\section{Instability current of a perpendicular free layer and its tie to the energy barrier}

\subsection{Result}

In a spin valve with perpendicular magnetisations and no applied field, the parallel state of a uniaxial free layer loses stability at the current
\begin{equation}
I_{c0}=\frac{2e\,\alpha\,\mu_0 M_s V H_k}{\hbar\,\eta}
      =\frac{4e\,\alpha\,E_b}{\hbar\,\eta},
\qquad
E_b=\tfrac12\,\mu_0 M_s H_k V .
\label{eq:result}
\end{equation}
Here $e>0$ is the elementary charge, $\alpha$ the Gilbert damping, $M_s$ the saturation magnetisation, $V$ the volume, $H_k$ the net anisotropy field, $E_b$ the energy barrier at zero current and $\eta$ the spin-torque efficiency. Two derivations follow. The first linearises the torque equation about the parallel state. The second starts from Lagrange's equations at finite angle and finds the current at which an effective barrier vanishes.

As a numerical case, take a model of a Co/Ni multilayer free layer in an all-metal spin valve. The layer is a disc of diameter 30 nm and thickness 3 nm at 300 K. The assumed parameters are $\mu_0M_s=$ 0.9 T, $\mu_0H_k=$ 0.3 T, $\alpha=$ 0.02 and $\eta=$ 0.3. The model then has $E_b=$ 1.42 eV, a thermal stability factor $\Delta=E_b/k_BT=$ 55.0, and an instability current $I_{c0}=$ 0.0923 mA. Written with $\Delta$, the second form of Eq.~\eqref{eq:result} is
\begin{equation}
I_{c0}=\frac{4e\,\alpha\,k_BT}{\hbar\,\eta}\,\Delta ,
\label{eq:delta}
\end{equation}
so at fixed temperature, $\alpha$ and $\eta$, the current per unit of $\Delta$ does not depend on volume, magnetisation or anisotropy field separately.

\subsection{Model and conventions}

The free layer is one rigid moment $M_sV\mathbf m$ with $|\mathbf m|=1$. The film normal is $\hat{\mathbf z}$, and the reference layer is fixed along $+\hat{\mathbf z}$. The polar angle of $\mathbf m$ is $\theta$ and its azimuth is $\varphi$, so $\theta=0$ is the parallel state.

Let $K_u$ be the uniaxial anisotropy constant, and let $N_z$ and $N_x$ be the demagnetising factors along the normal and in the plane. Up to a constant, the energy is
\begin{equation}
E(\theta)=V\left[K_u-\tfrac12\mu_0M_s^2(N_z-N_x)\right]\sin^2\theta
=E_b\sin^2\theta .
\label{eq:energy}
\end{equation}
The bracket is taken to be positive. Any path from $\theta=0$ to $\theta=\pi$ crosses $\theta=\pi/2$, where the energy has its maximum $E_b$; hence $E_b$ is the barrier. The net anisotropy field follows from $E_b=\tfrac12\mu_0M_sH_kV$:
\begin{equation}
H_k=\frac{2K_u}{\mu_0M_s}-(N_z-N_x)M_s .
\label{eq:hk}
\end{equation}
The demagnetising field is thus already contained in $H_k$ and in $E_b$.

With the gyromagnetic ratio $\gamma>0$, the angular momentum of the layer is $\mathbf J=-S_0\mathbf m$, where
\begin{equation}
S_0=\frac{M_sV}{\gamma},\qquad
\omega_k=\gamma\mu_0H_k=\frac{2E_b}{S_0}.
\label{eq:s0}
\end{equation}
The minus sign expresses that the moment of an electron points against its spin.

The current $I$ is counted positive in the direction that drives $\mathbf m$ away from the reference magnetisation. The efficiency $\eta$ is defined by the transferred angular momentum: the layer absorbs transverse angular momentum at the rate $\eta(\hbar/2)(I/e)\sin\theta$. Division by $S_0$ gives the rate at which this torque turns $\mathbf m$, namely $a\sin\theta$ with
\begin{equation}
a=\frac{\hbar\eta I}{2eS_0}=\frac{\gamma\hbar\eta I}{2eM_sV}.
\label{eq:a}
\end{equation}
In the derivations $\eta$ is a positive constant; the last subsection treats a dependence on angle.

\subsection{First derivation: linear stability of the torque equation}

The effective field is the negative derivative of the energy with respect to the moment, divided by $\mu_0$. Since $E=E_b(1-m_z^2)$, this field is $H_km_z\hat{\mathbf z}$. The Landau--Lifshitz--Gilbert equation with the spin-transfer torque reads
\begin{equation}
\dot{\mathbf m}=-\omega_k m_z\,\mathbf m\times\hat{\mathbf z}
+\alpha\,\mathbf m\times\dot{\mathbf m}
+a\,\mathbf m\times(\mathbf m\times\hat{\mathbf z}).
\label{eq:llgs}
\end{equation}
The last term equals $a(m_z\mathbf m-\hat{\mathbf z})$. Near $\theta=0$ it points along the transverse part of $\mathbf m$ and increases it when $a>0$, in agreement with the sign convention for $I$.

Write $\mathbf m=(m_x,m_y,m_z)$ with small $m_x$ and $m_y$. The normalisation gives $m_z=1-(m_x^2+m_y^2)/2$ up to fourth order, so $m_z=1$ and $\dot m_z=0$ to first order. The three terms of Eq.~\eqref{eq:llgs} then have the transverse components
\begin{equation}
\omega_k\begin{pmatrix}-m_y\\ m_x\end{pmatrix},\qquad
\alpha\begin{pmatrix}-\dot m_y\\ \dot m_x\end{pmatrix},\qquad
a\begin{pmatrix}m_x\\ m_y\end{pmatrix}.
\label{eq:linear}
\end{equation}
The complex amplitude $\psi=m_x+\mathrm i m_y$ combines the two components. The first column of Eq.~\eqref{eq:linear} becomes $\mathrm i\omega_k\psi$, the second $\mathrm i\alpha\dot\psi$ and the third $a\psi$. Hence
\begin{equation}
(1-\mathrm i\alpha)\,\dot\psi=(a+\mathrm i\omega_k)\,\psi .
\label{eq:psi}
\end{equation}
The solution is $\psi(t)=\psi(0)\,\mathrm e^{\lambda t}$. Multiplying numerator and denominator by $1+\mathrm i\alpha$ gives
\begin{equation}
\lambda=\frac{a+\mathrm i\omega_k}{1-\mathrm i\alpha}
=\frac{a-\alpha\omega_k}{1+\alpha^2}
+\mathrm i\,\frac{\omega_k+\alpha a}{1+\alpha^2}.
\label{eq:lambda}
\end{equation}
The real part decides stability. A small deviation decays for $a<\alpha\omega_k$ and grows for $a>\alpha\omega_k$. No expansion in $\alpha$ was made. The threshold condition, with $a$ from Eq.~\eqref{eq:a} and $\omega_k$ from Eq.~\eqref{eq:s0}, is
\begin{equation}
\frac{\gamma\hbar\eta I_{c0}}{2eM_sV}=\alpha\gamma\mu_0H_k .
\label{eq:threshold}
\end{equation}
The gyromagnetic ratio cancels, and solving for the current gives
\begin{equation}
I_{c0}=\frac{2e\alpha\mu_0M_sVH_k}{\hbar\eta}.
\label{eq:first}
\end{equation}
Replacing $\mu_0M_sVH_k$ by $2E_b$ gives the second form of Eq.~\eqref{eq:result}.

Since $a$ is proportional to $I$, the growth rate can be written as
\begin{equation}
\mathrm{Re}\,\lambda=\frac{\alpha\omega_k}{1+\alpha^2}
\left(\frac{I}{I_{c0}}-1\right).
\label{eq:growth}
\end{equation}
At threshold the imaginary part of $\lambda$ equals $\omega_k$, so the marginal motion is a circular precession at the zero-current frequency of the undamped layer. For the model disc, take $\gamma=g\mu_B/\hbar$ with an assumed $g=$ 2. At 1.5 times the instability current, a small transverse amplitude then grows by a factor $\mathrm e$ in 1.90 ns.

\subsection{Second derivation: effective barrier from Lagrange's equations}

This route uses neither the vector equation~\eqref{eq:llgs} nor a small angle. Its ingredients are a Lagrangian, a dissipation function and the work of the spin torque in a rotation about $\hat{\mathbf z}$.

The momentum conjugate to $\varphi$ is the $z$ component of angular momentum. Measured from the parallel state, it is $J_z+S_0=S_0(1-\cos\theta)$. The Lagrangian is therefore
\begin{equation}
L=S_0(1-\cos\theta)\,\dot\varphi-E_b\sin^2\theta .
\label{eq:lagrangian}
\end{equation}
Gilbert damping is represented by the Rayleigh function
\begin{equation}
\mathcal F=\frac{\alpha S_0}{2}\left(\dot\theta^2+\sin^2\theta\,\dot\varphi^2\right),
\label{eq:rayleigh}
\end{equation}
which is quadratic in the velocity of $\mathbf m$ on the unit sphere. The power lost to damping is $2\mathcal F$.

The spin torque acting on $\mathbf J$ has magnitude $aS_0\sin\theta$. It lies in the plane of $\mathbf m$ and $\hat{\mathbf z}$ and is perpendicular to $\mathbf m$. With the chosen sign of $I$ it is
\begin{equation}
\boldsymbol\tau=aS_0\left(\hat{\mathbf z}-\mathbf m\cos\theta\right).
\label{eq:tau}
\end{equation}
A change of $\varphi$ is a rotation about $\hat{\mathbf z}$, so its generalised force is $Q_\varphi=\boldsymbol\tau\cdot\hat{\mathbf z}=aS_0\sin^2\theta$. A change of $\theta$ is a rotation about the horizontal axis normal to the plane of $\mathbf m$ and $\hat{\mathbf z}$. The torque has no component along that axis, hence $Q_\theta=0$.

For each coordinate $q$, Lagrange's equation with damping is
\begin{equation}
\frac{\mathrm d}{\mathrm dt}\frac{\partial L}{\partial\dot q}
-\frac{\partial L}{\partial q}
+\frac{\partial\mathcal F}{\partial\dot q}=Q_q .
\label{eq:lagrangeeq}
\end{equation}
For $q=\varphi$ and $q=\theta$ it gives, respectively,
\begin{align}
S_0\sin\theta\,\dot\theta+\alpha S_0\sin^2\theta\,\dot\varphi
&=aS_0\sin^2\theta ,
\label{eq:phi}\\
-S_0\sin\theta\,\dot\varphi+2E_b\sin\theta\cos\theta
+\alpha S_0\dot\theta&=0 .
\label{eq:theta}
\end{align}
For $0<\theta<\pi$, division by $S_0\sin\theta$ and the relation $2E_b=S_0\omega_k$ turn these into
\begin{equation}
\dot\theta=\sin\theta\,(a-\alpha\dot\varphi),\qquad
\dot\varphi=\omega_k\cos\theta+\frac{\alpha\dot\theta}{\sin\theta}.
\label{eq:rates}
\end{equation}
Inserting the second relation into the first and collecting the terms in $\dot\theta$ gives
\begin{equation}
(1+\alpha^2)\,\dot\theta=\sin\theta\,(a-\alpha\omega_k\cos\theta).
\label{eq:thetadot}
\end{equation}
The azimuth has dropped out, and the polar angle obeys a first-order equation of its own. Such an equation can be written as motion down a potential:
\begin{equation}
(1+\alpha^2)\,\dot\theta=-\frac{\alpha}{S_0}\frac{\mathrm dW}{\mathrm d\theta},
\qquad
\frac{\mathrm dW}{\mathrm d\theta}
=S_0\sin\theta\left(\omega_k\cos\theta-\frac{a}{\alpha}\right).
\label{eq:potential}
\end{equation}
Integration from $\theta=0$, with $W(0)=0$ and $S_0\omega_k=2E_b$, yields
\begin{equation}
W(\theta)=E_b\left[\sin^2\theta-2\iota\,(1-\cos\theta)\right],
\qquad \iota=\frac{a}{\alpha\omega_k}=\frac{aS_0}{2\alpha E_b}.
\label{eq:w}
\end{equation}
Equation~\eqref{eq:potential} also gives
\begin{equation}
\frac{\mathrm dW}{\mathrm dt}
=-\frac{\alpha}{S_0(1+\alpha^2)}\left(\frac{\mathrm dW}{\mathrm d\theta}\right)^2\le 0 ,
\label{eq:lyapunov}
\end{equation}
so $W$ never increases along the motion.

For $0\le\iota<1$, $W$ rises from $\theta=0$ to a maximum at $\cos\theta=\iota$ and then falls towards $\theta=\pi$. Inserting $\sin^2\theta=1-\iota^2$ at the maximum gives the effective barrier
\begin{equation}
W_{\max}=E_b\left[1-\iota^2-2\iota(1-\iota)\right]=E_b(1-\iota)^2 .
\label{eq:barrier}
\end{equation}
A layer released at an angle with $\cos\theta>\iota$ returns to the parallel state. For $\iota\ge1$, $\mathrm dW/\mathrm d\theta$ is negative throughout $0<\theta<\pi$. Every such starting angle then leads towards $\theta=\pi$, and the layer reverses.

$W/E_b$ from Eq.~\eqref{eq:w} is plotted against $\theta/\pi$, with $\iota$ held at 0, 1/4, 1/2 and 1. As $\iota$ increases, the maximum becomes lower and moves towards $\theta=0$. At $\iota=1$ no barrier is left, and the curve falls from the parallel state onwards.

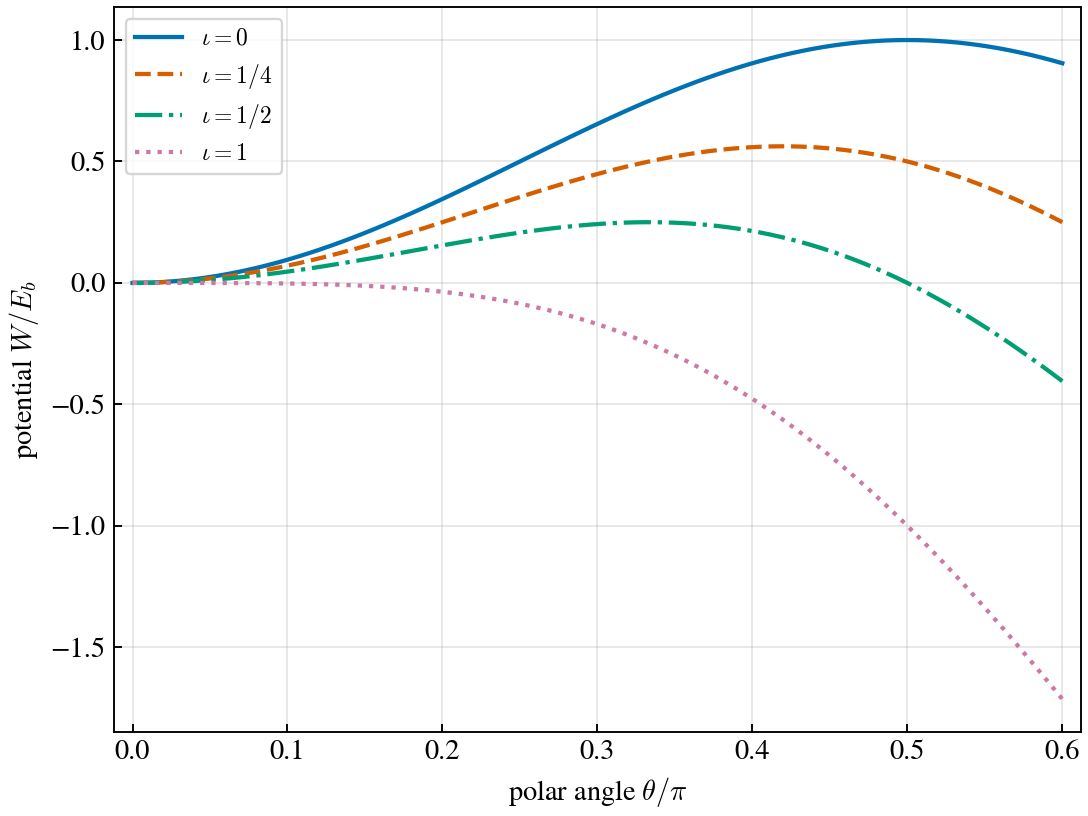

The parallel state therefore loses stability at $\iota=1$, where the effective barrier vanishes. With $a$ from Eq.~\eqref{eq:a}, this condition is
\begin{equation}
\frac{aS_0}{2\alpha E_b}=\frac{\hbar\eta I_{c0}}{4e\alpha E_b}=1
\quad\Longrightarrow\quad
I_{c0}=\frac{4e\alpha E_b}{\hbar\eta}.
\label{eq:second}
\end{equation}
This route reaches the barrier form first; $E_b=\tfrac12\mu_0M_sH_kV$ converts it into the field form. The parameter $\iota$ is now identified as $I/I_{c0}$.

The same condition can be read as a power balance. On a cone of constant $\theta$, the spin torque supplies the power $Q_\varphi\dot\varphi=aS_0\sin^2\theta\,\dot\varphi$, and damping removes $\alpha S_0\sin^2\theta\,\dot\varphi^2$. They balance at $\dot\varphi=a/\alpha$. Equation~\eqref{eq:theta} requires $\dot\varphi=\omega_k\cos\theta$ on such a cone, so $\cos\theta=I/I_{c0}$. This cone is the maximum of $W$ and is unstable. As the current rises to $I_{c0}$, it closes onto the parallel state and removes that state's stability.

\subsection{What each route assumes}

Both routes assume a rigid single moment, axial symmetry about the film normal, a fixed collinear reference layer, no applied or stray field, and a damping constant independent of angle. Both take the spin torque to lie in the plane of $\mathbf m$ and $\hat{\mathbf z}$. Both are deterministic: an initial deviation from $\theta=0$ must be supplied, because the spin torque vanishes at $\theta=0$. The numerical values given above belong to the model disc and rest on its assumed parameters.

\paragraph{First route.} The linear calculation assumes the torque equation~\eqref{eq:llgs} and a small deviation. It needs the energy near $\theta=0$ and the value $\eta(0)$, provided that $\eta$ is continuous there. It says nothing about the end point of the growth. At $I=I_{c0}$ the real part of $\lambda$ is zero, and the linear equation leaves stability undecided.

The field form of the result is therefore tied to the curvature of the energy, whereas the barrier is a property of the whole path. Let the energy be $E_1\sin^2\theta+E_2\sin^4\theta$ with $E_1>0$ and $E_2>-E_1/2$. The curvature at $\theta=0$ is $2E_1$, so the field that enters Eq.~\eqref{eq:first} is $H_k=2E_1/(\mu_0M_sV)$. The energy rises monotonically up to $\theta=\pi/2$, and the barrier is $E_b=E_1+E_2$. The instability current becomes
\begin{equation}
I_{c0}=\frac{4e\alpha\,(E_b-E_2)}{\hbar\,\eta(0)} .
\label{eq:fourth}
\end{equation}
The proportionality to $E_b$ in Eq.~\eqref{eq:result} thus uses the premise $E_2=0$.

\paragraph{Second route.} The finite-angle calculation assumes the Lagrangian~\eqref{eq:lagrangian}, the dissipation function~\eqref{eq:rayleigh}, the energy $E_b\sin^2\theta$ over the full range of angles and a constant $\eta$. In return it settles the marginal case: at $I=I_{c0}$, Eq.~\eqref{eq:thetadot} gives $\dot\theta>0$ for $0<\theta<\pi$, so the parallel state is unstable there too. It also shows that the instability ends in reversal. The function $W$ orders the deterministic motion; no thermal switching rate was derived from it.

If $\eta$ depends on angle, the bracket in Eq.~\eqref{eq:thetadot} becomes
\begin{equation}
a-\alpha\omega_k\cos\theta
\;\longrightarrow\;
\alpha\omega_k\left[\frac{\eta(\theta)}{\eta(0)}\frac{I}{I_{c0}}-\cos\theta\right],
\label{eq:etaangle}
\end{equation}
where $I_{c0}$ is evaluated with $\eta(0)$. For $I>I_{c0}$ the bracket is positive at all angles between $0$ and $\pi$ if $\eta(\theta)$ is positive there and $\eta(\theta)\ge\eta(0)\cos\theta$ for $\theta<\pi/2$. Under these two conditions, crossing the instability current suffices for reversal from a small initial angle.

For the antiparallel state, the spin torque in Eq.~\eqref{eq:llgs} changes sign relative to the transverse deviation. Instability then requires negative $I$, and its magnitude at threshold is given by Eq.~\eqref{eq:result} with $\eta(\pi)$ in place of $\eta$.